# Threshold drift from a tunnelling front in border traps

## The model

**Lecturer:** Take a fully recessed GaN gate, in which a SiN film of thickness $t_d$ lies directly on the channel. The channel is the plane $x=0$, the gate metal is the plane $x=t_d$, and all charges are averaged over the gate area. The film has the uniform permittivity $\varepsilon_d=\varepsilon_r\varepsilon_0$, and $q>0$ is the elementary charge. It contains border traps, meaning traps inside the dielectric that exchange electrons with the channel. Their volume density $N_t$ is uniform. They are neutral when empty, carry $-q$ when filled, and are all empty when the stress begins at $t=0$.

**Student:** A uniform density singles out no depth. Why should there be a front?

**Lecturer:** Because the capture rate depends on depth. The tunnelling is elastic, so a trap takes an electron from a channel state of its own energy. Let $N_t$ count the traps whose levels coincide with filled channel states. Give them all the same barrier height $\Phi$, measured up to the conduction band edge of the film, which we take as flat. For a tunnelling mass $m^*$, the Schrödinger equation in the film is $\psi''=\kappa^2\psi$, and we keep the decaying solution $\psi\propto e^{-\kappa x}$. For a point-like trap weakly coupled to the channel, the golden rule makes the rate proportional to $|\psi|^2$ at the trap:

$$
r(x)=\frac{1}{\tau(x)}=\frac{e^{-x/\lambda}}{\tau_0},\qquad \lambda=\frac{1}{2\kappa},\qquad \kappa=\frac{\sqrt{2m^*\Phi}}{\hbar}. \tag{1}
$$

Here $\tau_0$ is the capture time of a trap at the interface.

**Student:** The electron could tunnel back. And the trapped charge depletes the channel, so why should $\tau_0$ stay constant?

**Lecturer:** An elastic return needs an empty channel state at that energy, and we have taken those states to be filled. We also exclude exchange with the gate and between traps. As for depletion, we define the stress so that the gate voltage is adjusted to hold the channel density fixed, and we take $\tau_0$ as constant under that stress. The threshold shift $\Delta V_T$ is the extra gate voltage needed to put the semiconductor back into its original threshold state, with the trap occupancy frozen during the reading.

## First route: a sharp front and Poisson's equation

**Lecturer:** Count a trap as filled if its capture time is shorter than the elapsed time, and as empty otherwise. Since $\tau(x)$ increases with depth, the filled traps form a slab $0<x<x_f$. Setting $\tau(x_f)=t$ gives

$$
x_f(t)=\frac{1}{2\kappa}\ln\frac{t}{\tau_0}=\lambda\ln\frac{t}{\tau_0}. \tag{2}
$$

This front lies in the film for $\tau_0\le t\le\tau_0e^{t_d/\lambda}$. It advances by $\lambda\ln 10$ in each decade of time.

**Student:** To get a voltage you now need the polarisation charge, the band bending and the permittivity of GaN. You have specified none of them.

**Lecturer:** They cancel. Compare the device at threshold before and after trapping, and let $\delta\phi(x)$ be the difference between the two electrostatic potentials. The semiconductor is in the same state both times, so its surface potential and its electric displacement are the same. We take any polarisation charge, fixed charge and interface-state charge to be the same in the two states as well. Hence $\delta\phi(0)=0$, and Gauss's law across the interface gives $\delta\phi'(0)=0$.

The one remaining source is the charge density $-qN_t$ in the slab. Poisson's equation there reads $\delta\phi''=qN_t/\varepsilon_d$, and two integrations give

$$
\delta\phi'(x)=\frac{qN_t\,x}{\varepsilon_d},\qquad \delta\phi(x)=\frac{qN_t\,x^2}{2\varepsilon_d}\qquad(0\le x\le x_f). \tag{3}
$$

Beyond the front there is no added charge, so the slope keeps the value $qN_tx_f/\varepsilon_d$ over the remaining distance $t_d-x_f$. The potential difference at the gate is the threshold shift, which I call $\Delta V_1$ on this route:

$$
\Delta V_1=\frac{qN_t}{\varepsilon_d}\left[\frac{x_f^2}{2}+x_f(t_d-x_f)\right]=\frac{qN_t}{\varepsilon_d}\left[t_d\,x_f-\frac{x_f^2}{2}\right]. \tag{4}
$$

It is positive: trapped electrons raise the threshold.

**Student:** That is a parabola in $\ln t$. In what sense is the drift logarithmic?

**Lecturer:** Factor out the first term:

$$
\Delta V_1=\Delta V_{\log}\left(1-\frac{x_f}{2t_d}\right),\qquad \Delta V_{\log}=\frac{qN_t\,t_d}{2\kappa\,\varepsilon_d}\ln\frac{t}{\tau_0}. \tag{5}
$$

The trapped number per area, $N_tx_f$, is logarithmic in time. Its centroid lies at $x_f/2$, so its distance from the gate shrinks as the slab grows. The shift therefore falls short of the pure logarithm by the fraction $x_f/(2t_d)$, and it is nearly logarithmic while $x_f\ll t_d$.

## Second route: rate equations and reciprocity

**Student:** You put the front in by hand. Capture is random, so some shallow traps are still empty when some deep ones have filled. And you could equally well have set $\tau(x_f)=2t$.

**Lecturer:** Then we start again from Eq. (1), assume no front, and add up the traps one by one. First we need the effect of a single trapped electron. Replace the channel by a conducting plane and compare two arrangements. In the first, both channel and gate are grounded, a charge $-q$ sits at depth $x$, and it induces a charge $Q_c$ on the channel. In the second, the film is uncharged, the gate is grounded and the channel is at potential $V$, so the potential at depth $x$ is $V(1-x/t_d)$.

Green's reciprocity theorem for a linear dielectric says that the charges of the first arrangement times the potentials of the second have the same sum as the reverse combination. The reverse sum vanishes, because the charges of the second arrangement sit on conductors that are grounded in the first. Thus

$$
Q_cV-qV\left(1-\frac{x}{t_d}\right)=0,\qquad Q_c=q\left(1-\frac{x}{t_d}\right).
$$

A sheet of $dN$ trapped electrons per area induces the charge $Q_c\,dN$ per area. Raising the gate by $dV$ adds $-(\varepsilon_d/t_d)\,dV$ per area to the channel. The two cancel when

$$
dV=\frac{q\,(t_d-x)}{\varepsilon_d}\,dN. \tag{6}
$$

**Student:** But a channel at threshold is no metal.

**Lecturer:** The conductor is an auxiliary. Together, the sheet and the gate step leave neither a potential nor a charge on the plane $x=0$, so their combined field vanishes there. That solution can be added to the threshold state of any semiconductor below the plane without disturbing it, which is our definition of the shift.

Now for the kinetics. Let $f(x,t)$ be the probability that a trap at depth $x$ is filled. Independent traps obey $\partial f/\partial t=r(x)(1-f)$ with $f(x,0)=0$, so

$$
f=1-e^{-u},\qquad u=s\,e^{-x/\lambda},\qquad s=\frac{t}{\tau_0}. \tag{7}
$$

Putting $dN=N_tf\,dx$ into Eq. (6) and summing over the film gives

$$
\Delta V_T=\frac{qN_t}{\varepsilon_d}\,J,\qquad J=\int_0^{t_d}(t_d-x)\,f(x,t)\,dx. \tag{8}
$$

**Student:** That is a sum of exponential relaxations. I see neither a logarithm nor a parabola in it.

**Lecturer:** Use $u$ as the variable. The depth becomes $x(u)=\lambda\ln s-\lambda\ln u$, and the combination $\lambda\ln s$, which is the $x_f$ of Eq. (2), has appeared without any filling criterion. The variable runs from $u=s$ at the channel to $u_d=s\,e^{-t_d/\lambda}$ at the gate.

Next define $G(x)=t_dx-x^2/2$, the antiderivative of $t_d-x$ that vanishes at $x=0$. Integrate by parts, using $df=e^{-u}du$:

$$
J=G(t_d)\left(1-e^{-u_d}\right)+\int_{u_d}^{s}G\big(x(u)\big)\,e^{-u}\,du.
$$

Extend the integral to all positive $u$ and collect what that changes in a remainder $R$:

$$
J=\int_0^\infty G\big(x(u)\big)\,e^{-u}\,du+R,
$$

$$
R=\int_0^{u_d}\big[G(t_d)-G\big(x(u)\big)\big]e^{-u}\,du-\int_s^\infty G\big(x(u)\big)\,e^{-u}\,du. \tag{9}
$$

The weight $e^{-u}$ integrates to one, and $G$ is quadratic in $\ln u$. So we need two moments, which are derivatives of the gamma function:

$$
\int_0^\infty e^{-u}\ln u\,du=\Gamma'(1)=-\gamma,\qquad \int_0^\infty e^{-u}\ln^2u\,du=\Gamma''(1)=\gamma^2+\frac{\pi^2}{6}.
$$

Here $\gamma$ is Euler's constant, 0.5772. Under this weight, $x(u)$ has the mean $\bar x=x_f+\gamma\lambda$ and the variance $\pi^2\lambda^2/6$. The mean of $x^2$ is $\bar x^2$ plus the variance. Therefore $\Delta V_T=\Delta V_2+qN_tR/\varepsilon_d$, with

$$
\Delta V_2=\frac{qN_t}{\varepsilon_d}\left[t_d\,\bar x-\frac{\bar x^2}{2}-\frac{\pi^2\lambda^2}{12}\right],\qquad \bar x=\lambda\left(\ln\frac{t}{\tau_0}+\gamma\right). \tag{10}
$$

**Student:** Your extended integral covers depths inside the gate and inside the GaN, where there are no border traps. I want a bound on $R$.

**Lecturer:** In the first integral of Eq. (9), $G(t_d)-G(x)=(t_d-x)^2/2=(\lambda^2/2)\ln^2(u/u_d)$. Since $e^{-u}\le1$ and $\int_0^1\ln^2v\,dv=2$, that integral lies between zero and $\lambda^2u_d$.

In the second, $x=-\lambda w$ with $w=\ln(u/s)\ge0$, so $-G=t_d\lambda w+\lambda^2w^2/2$ is not negative. Use $w\le(u-s)/s$. The integrals of $(u-s)e^{-u}$ and $(u-s)^2e^{-u}$ from $s$ to infinity are $e^{-s}$ and $2e^{-s}$. Adding both parts,

$$
0\le R\le\lambda^2e^{-(t_d-x_f)/\lambda}+e^{-s}\left(\frac{t_d\lambda}{s}+\frac{\lambda^2}{s^2}\right). \tag{11}
$$

The remainder is exponentially small when $t\gg\tau_0$ and $t_d-x_f\gg\lambda$.

## Comparing the results

**Student:** Equations (4) and (10) are still different formulas.

**Lecturer:** Subtract them:

$$
\Delta V_2-\Delta V_1=\frac{qN_t}{\varepsilon_d}\left[\gamma\lambda\,(t_d-x_f)-\left(\frac{\gamma^2}{2}+\frac{\pi^2}{12}\right)\lambda^2\right]. \tag{12}
$$

Let $\lambda\to0$ at a fixed $x_f$ inside the film. This difference vanishes, and so does the bound on $R$. The second route thus yields Eq. (4) as its limit for a thin front.

It also yields the front itself. Equation (7) can be written $f=1-\exp[-e^{-(x-x_f)/\lambda}]$, which depends on depth and time through $x-x_f$. The profile moves without changing shape. At $x_f$ the occupancy is $1-1/e$, and it drops from $9/10$ to $1/10$ over the fixed distance

$$
W=\lambda\ln\frac{\ln 10}{\ln(10/9)}.
$$

**Student:** And my criterion $\tau(x_f)=2t$?

**Lecturer:** A criterion $\tau=bt$ displaces the front by $\lambda\ln b$, and the first route cannot determine $b$. The second shows that $b=e^\gamma$, or 1.78, puts the step at $\bar x$. With that choice the two results differ by the constant $\pi^2qN_t\lambda^2/(12\varepsilon_d)$.

## Numbers for a model gate

**Student:** Does the front stay shallow enough for the logarithm to be of any use?

**Lecturer:** Take a trap density of 10¹⁹ cm$^{-3}$. For a model of the SiN film, assume a thickness of 20 nm, a relative permittivity of 7, a barrier of 2 eV, a tunnelling mass of 0.4 electron masses and a time $\tau_0$ of 10⁻⁹ s. The numbers that follow belong to this model.

Equation (1) gives $\kappa$ = 4.58 nm$^{-1}$ and $\lambda$ = 0.109 nm. The front advances 0.251 nm per decade and has the width $W$ = 0.337 nm. Equations (2), (5), (4) and (10) give:

| $t$ (s) | $x_f$ (nm) | $\Delta V_{\log}$ (V) | $\Delta V_1$ (V) | $\Delta V_2$ (V) |
|---|---|---|---|---|
| 10⁻⁶ | 0.754 | 0.390 | 0.382 | 0.413 |
| 10⁻³ | 1.51 | 0.779 | 0.750 | 0.780 |
| 1 | 2.26 | 1.169 | 1.103 | 1.132 |
| 1000 | 3.01 | 1.559 | 1.441 | 1.469 |

Numerical integration of Eq. (8) reproduces the last column, and by Eq. (11) the remainder contributes less than a nanovolt over this whole interval. At the last time the filled slab of the first route holds $N_tx_f$ = 3.01 × 10¹² electrons per cm$^2$, and $\Delta V_1$ falls short of the pure logarithm by 7.5 percent.

Differentiating Eq. (10) gives the local drift per decade:

$$
\frac{d\,\Delta V_2}{d\log_{10}t}=\ln 10\;\frac{qN_t\lambda}{\varepsilon_d}\,(t_d-\bar x). \tag{13}
$$

It falls from 125 mV at the first time to 110 mV at the last. The two routes differ by 31.0 mV and 27.3 mV at those times. Choosing $b=e^\gamma$ reduces the difference to 0.25 mV.

How far does the drift depart from a pure logarithm as the stress goes on? The plot shows the three shifts against time for the model gate, with $N_t$ = 10¹⁹ cm$^{-3}$, $t_d$ = 20 nm and $\tau_0$ = 10⁻⁹ s, on a logarithmic time axis that makes $\Delta V_{\log}$ a straight line. The two routes run almost parallel, with $\Delta V_2$ slightly higher, and both bend downward as the trapped charge moves toward the gate: $\Delta V_1$ stays below the line throughout, while $\Delta V_2$ starts above it and crosses it near 10⁻³ s.

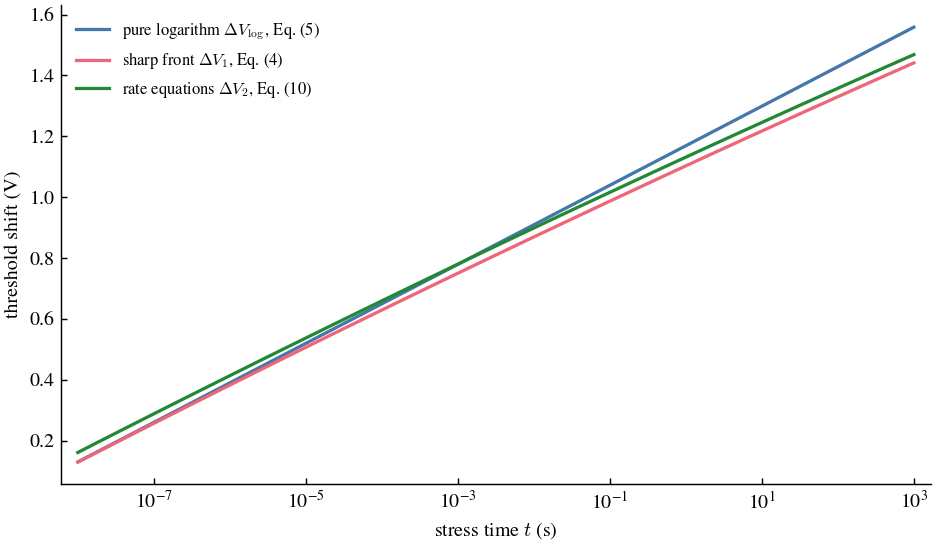

## What each route assumes

**Student:** Both routes start from Eq. (1), so their agreement cannot test it.

**Lecturer:** Correct: it is a shared premise. Both assume elastic tunnelling through a flat barrier, with a single $\kappa$ and a single constant $\tau_0$. Both take the traps to be uniform, initially empty and supplied by the channel alone, with no emission during stress or reading. Both use planar electrostatics in a uniform linear dielectric, with all other charges unchanged at threshold.

The first route adds a step-like occupancy, the criterion $\tau(x_f)=t$ and the condition $0\le x_f\le t_d$. It needs no law for the capture statistics. Its electrostatic part, Eqs. (3) and (4), holds for a filled slab however that slab has grown.

The second route adds independent traps with first-order kinetics, and it makes no assumption about the shape of the profile. Its weight, Eq. (6), holds for any occupancy, and Eq. (8) holds for all $t\ge0$. The closed form, Eq. (10), drops the remainder, for which we required $t\gg\tau_0$ and $t_d-x_f\gg\lambda$.

**Student:** Your own Eq. (3) says that the trapped charge bends the barrier you took as flat.

**Lecturer:** It does. At fixed channel density the boundary conditions behind Eq. (3) hold during the stress too, so the band edge at the front is lowered by $q^2N_tx_f^2/(2\varepsilon_d)$. At the last tabulated time this is 0.117 eV, or 5.9 percent of $\Phi$. The premise of a flat barrier omits this lowering, and the tilt from the stress field as well, on both routes.

**Student:** And if I hold the gate voltage fixed, so that the supply from the channel changes with time?

**Lecturer:** Suppose that the change enters through a prefactor $\tau_0(t)$, while $\kappa$ stays fixed and the supplying states stay filled. The rate equation is then still solved by Eq. (7), with

$$
s=\int_0^t\frac{dt'}{\tau_0(t')}.
$$

The steps from Eq. (8) to Eq. (11) involve time through $s$ alone, so they stand with $t/\tau_0$ replaced by this integral. The shift remains a parabola in $\ln s$. A constant $\tau_0$ makes it a parabola in $\ln t$, and the further condition $x_f\ll t_d$ makes it nearly logarithmic.